Pd under GPa hydrogen: does the vacancy concentration respond as if six H atoms count?

QUESTION

I am modelling palladium in equilibrium with hydrogen at 1000 K and 5 GPa. Hydrogen sits on octahedral sites of the fcc lattice, and the six octahedral sites next to a vacancy act as traps. My inputs are:

• vacancy formation energy without hydrogen: E_f = 1.85 eV (compiled value for Pd, listed by M. J. Mehl, 1996)
• vacancy formation volume: v_f = 12 Å³ (assumed)
• binding energy of H in each trap, relative to an ordinary octahedral site: E_b = 0.25 eV (assumed, positive means bound)
• occupancy of the ordinary octahedral sites: θ = 0.8 (assumed)

The traps are nearly full, so I would guess that the vacancy concentration c_v follows the hydrogen chemical potential μ as exp(6μ/kT). Is that right? And what happens to c_v, in sign and size, if I change one thing at a time: lower μ, deepen the traps, block one trap, raise the hydrogen pressure, or heat the sample?

ANSWER

The guess fails because a vacancy also removes ordinary sites that hold hydrogen. What counts for μ is the excess hydrogen per vacancy, which is 1.92 in your model and not 6. Lowering μ, blocking a trap and raising the pressure all reduce c_v; deepening the traps and heating increase it. The pressure result has the opposite sign to what six atoms per vacancy would give.

The formula

Take each site to hold at most one H atom, with no interaction between H atoms, and take the vacancies to be isolated, so that they share no traps. Let ε be the enthalpy of an H atom on an ordinary site and define

z = exp[(μ − ε)/kT],  B = exp(E_b/kT).

An ordinary site is empty (weight 1) or filled (weight z). Its weights sum to 1 + z, and its occupancy is θ = z/(1 + z), so z = θ/(1 − θ). For a trap the sum is 1 + zB and the occupancy is θ_t = zB/(1 + zB).

Now count sites at a fixed number M of metal atoms. With n vacancies the crystal has M + n lattice sites, and therefore M + n octahedral sites, since fcc has one per lattice site. Of these, 6n are traps. That leaves M − 5n ordinary sites: each vacancy converts six, but the displaced metal atom builds a new lattice site that brings one back. The statistical weight of n vacancies is

W(n) = C(M+n, n) · exp(−nG_f/kT) · (1 + z)^(M−5n) · (1 + zB)^(6n),

where C is the binomial coefficient and G_f = E_f + P·v_f, with the formation entropy assumed to be zero. The ratio of successive weights is

W(n+1)/W(n) = [(M+n+1)/(n+1)] · exp(−G_f/kT) · (1 + zB)⁶/(1 + z)⁵.

At the most probable n this ratio is 1. For large M and n, the vacant fraction of lattice sites c_v = n/(M+n) is then

c_v = exp(−G_f/kT) · (1 − θ)⁵ · [1 + (θ/(1 − θ)) · exp(E_b/kT)]⁶.

Write c_v = exp(−G_eff/kT). Differentiating with respect to μ at fixed T and P gives the defactant relation

dG_eff/dμ = −n_ex,  n_ex = 6θ_t − 5θ.

Here n_ex is the hydrogen the crystal gains when one vacancy is added at fixed μ and fixed number of metal atoms.

The starting point

Your inputs give G_f = 2.22 eV and θ_t = 0.986. Without hydrogen c_v would be 6.15 × 10⁻¹²; with it, c_v = 3.18 × 10⁻⁴, which corresponds to G_eff = 0.694 eV. In all the cases below c_v stays under one per cent.

The excess is n_ex = 1.92. How does it depend on loading? Its derivative is

kT · dn_ex/dμ = 6θ_t(1 − θ_t) − 5θ(1 − θ),

which vanishes when (1 + zB)/(1 + z) = q, with q = √(6B/5). The left side rises steadily with z from 1 to B, so for B > 6/5 there is a single maximum, at z = (q − 1)/(B − q). For your traps it lies at θ = 0.214, where n_ex = 3.92. So n_ex never gets to 6 at this temperature and binding energy. Above the maximum it falls with rising μ and tends to 1 as all sites fill, because the crystal then gains just the one octahedral site created with the vacancy. Your sample is on this falling branch.

The plot below shows the number of trapped atoms, 6θ_t, and the excess n_ex against the occupancy θ of the ordinary sites, at 1000 K and E_b = 0.25 eV. The trapped number climbs towards 6, while the excess passes its maximum and falls towards 1. The gap between the curves is the 5θ that the ordinary sites take away, and at your loading it is already larger than the excess itself.

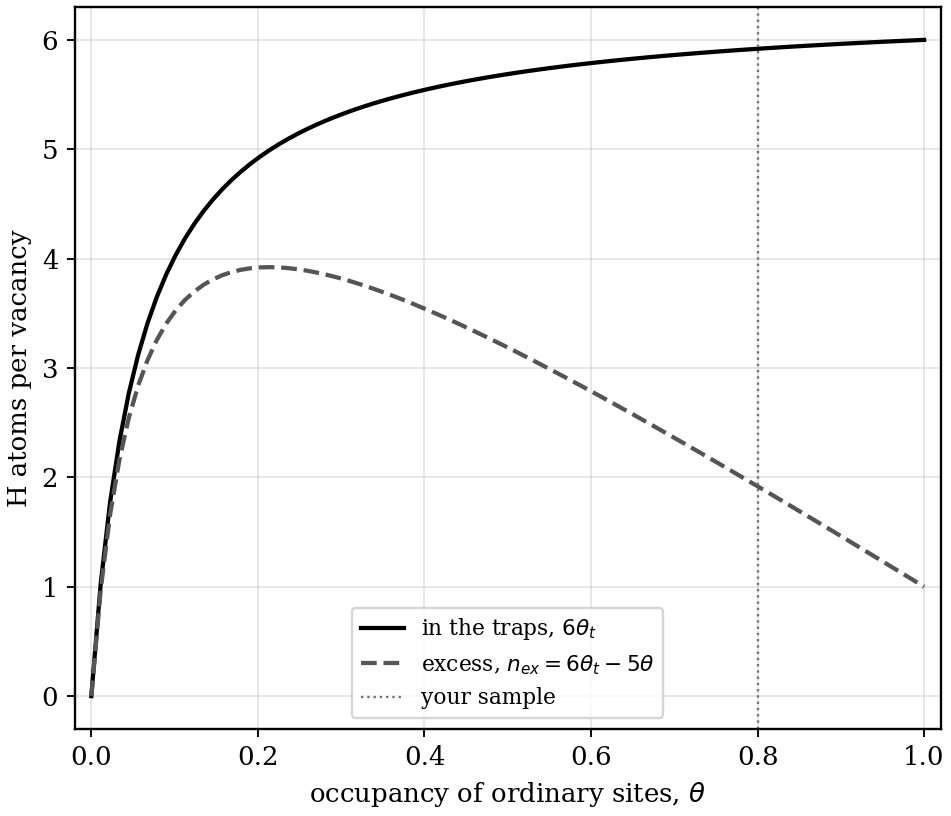

Change 1: lower μ by 0.1 eV at fixed T and P

You could do this by diluting the hydrogen with a component that stays out of the metal.

Reasoning: n_ex is positive, so G_eff rises and c_v falls. With the initial n_ex, the factor would be exp(−n_ex·Δ/kT) = 0.108, where Δ is the size of the reduction. But n_ex grows as μ falls on this branch, so the true drop must be larger than that. The value of n_ex at the end of the step, 2.97, sets the other bound, a factor of 0.0320.

Calculation: z is multiplied by exp(−Δ/kT), which takes θ to 0.556. Inserting the new z in the formula for c_v gives a factor of 0.0607, between the two bounds. The average excess over the step is 2.41. Six atoms per vacancy would have given a factor of 9.47 × 10⁻⁴, a far larger drop.

Change 2: deepen all six traps by 0.03 eV at fixed μ

Reasoning: ordinary sites do not notice this change, so θ stays put and there is nothing to subtract. The derivative is

d ln c_v/dE_b = 6θ_t/kT.

Here the full number of trapped atoms counts, 5.92, and your intuition about six atoms is nearly right. Since θ_t grows towards 1 as the traps deepen, the factor must lie between exp(6θ_t·δ/kT) = 7.85 and exp(6δ/kT) = 8.08, where δ is the added binding energy.

Calculation: replacing B by B·exp(δ/kT) multiplies c_v by 7.88. Raising μ by the same amount instead would multiply it by 1.87. The two changes fill the traps equally, but the rise in μ also fills the ordinary sites, and this favours the crystal without the vacancy.

Change 3: block one trap at every vacancy

Suppose that one of the six sites is closed to hydrogen and that G_f and the other five traps are unchanged.

Reasoning: one might expect to lose about a sixth of something. But the traps enter as a product, so closing one removes a whole factor 1 + zB. The remaining fraction is

1/(1 + zB) = 1 − θ_t.

This is the probability that the trap was empty in the first place. The fuller a trap is, the more its loss hurts.

Calculation: c_v is multiplied by 0.0136.

Change 4: raise the hydrogen pressure by 2 GPa at fixed T

Now the gas and the metal are squeezed together, so μ and G_f both change. Three more volumes are needed. Let an H₂ molecule in the fluid occupy v_g = 16 Å³ (assumed constant over the step), and let an H atom in the metal add v_H = 2.5 Å³ (assumed), the same in a trap as on an ordinary site.

Reasoning: equilibrium with H₂ means that μ is half the chemical potential of the molecule, so dμ = (v_g/2)dP. The site enthalpy rises by v_H·dP. Each excess H atom therefore saves a volume w = v_g/2 − v_H = 5.50 Å³ when it enters the metal, while the vacancy itself costs v_f. Together,

kT · d ln c_v/dP = n_ex·w − v_f.

With six atoms per vacancy the right side would be positive, and c_v would rise. With the actual n_ex it is −1.45 Å³, so c_v falls. As n_ex decreases further with pressure, the fall steepens, and the factor must be below the linear estimate of 0.811.

Calculation: z is multiplied by exp(w·ΔP/kT) and exp(−G_f/kT) by exp(−v_f·ΔP/kT). The result is a factor of 0.667. More hydrogen pressure gives fewer vacancies here.

The slope changes sign where n_ex = v_f/w = 2.18. Solving 6θ_t − 5θ = v_f/w on the falling branch puts this point at 4.16 GPa, if the volumes stay constant down to there. It is a maximum of c_v: below it the hydrogen term wins, above it the volume of the vacancy wins.

Change 5: heat from 1000 K to 1100 K at fixed P and θ

Holding θ fixed means readjusting μ so that z does not change. Take E_f, v_f and E_b as independent of temperature.

Reasoning: at fixed z, temperature enters through G_f/kT and E_b/kT. Differentiating,

d ln c_v/d(1/kT) = −Q,  Q = G_f − 6θ_t·E_b.

The traps refund part of the formation cost. What is left is Q = 0.745 eV, which is positive, so heating raises c_v, but much less than it would without hydrogen. The linear estimate in 1/kT is a factor of 2.19. Heating empties the traps slightly and so raises Q, which puts the true factor a little higher.

Calculation: the formula gives a factor of 2.20. The hydrogen-free crystal, with the same G_f, would show a factor of 10.5. For the sign to reverse, the refund 6θ_t·E_b would have to exceed G_f. Since θ_t is below 1, that requires a binding energy above G_f/6 = 0.371 eV.

So before putting numbers in, ask which hydrogen atoms the change acts on. A change in μ acts on the traps and the ordinary sites, and counts 6θ_t − 5θ. A change in trap depth acts on the traps alone, and counts 6θ_t.